Choose a cubic supercell for calculating an electron trap in silicon with a semilocal density functional. The trap lies $D = 0.15$ eV below the functional's own conduction edge, and the whole added electron must stay on the defect. The functional favours sharing the electron with the host, with a strength set by the energy curvature $K$. Take $K = 0.6 \pm 0.1$ eV, a model estimate. Among the marked cells, use the largest that tolerates this uncertainty, because it needs the smallest image correction.

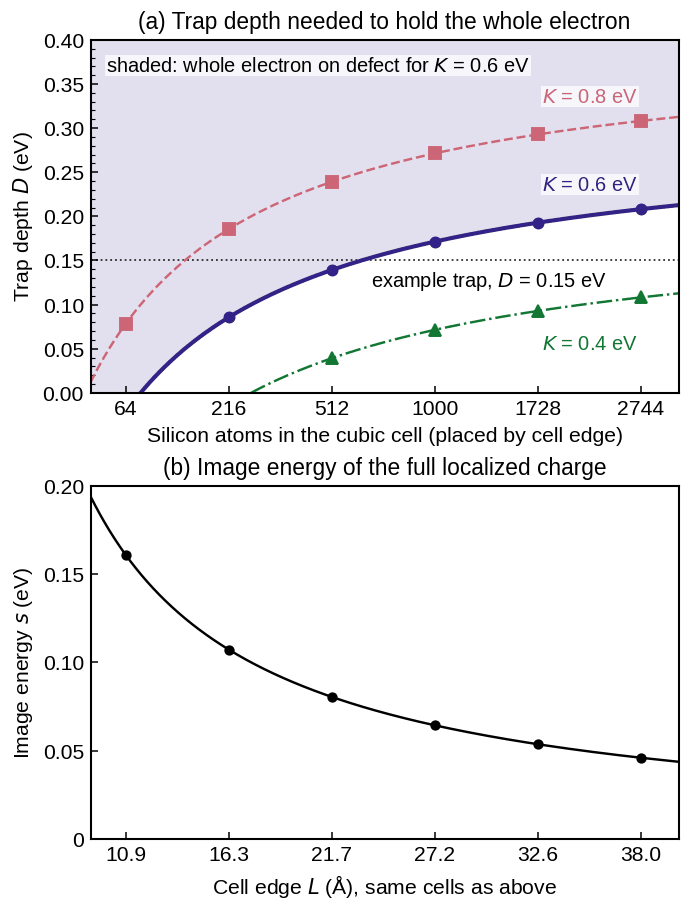

In (a), a cell qualifies at $K = 0.6$ eV if its blue circle lies below the dotted line. The gap between them is the margin. The required depth is $K/2 - 2s$, where $s$ is the image energy in (b), so an extra 0.1 eV in $K$ raises every circle by 0.05 eV. The 512-atom circle has only about 0.01 eV to spare and would cross the line.

**Choice: 216 atoms.** Its margin is about 0.06 eV, enough for $K$ up to about 0.7 eV. At 0.8 eV it fails, as the pink square shows.

The periodic images that help to hold the electron also make the trap look deeper. Read $s$ at 16.3 Å in (b) and subtract it from the raw total-energy depth; it amounts to roughly 70% of $D$.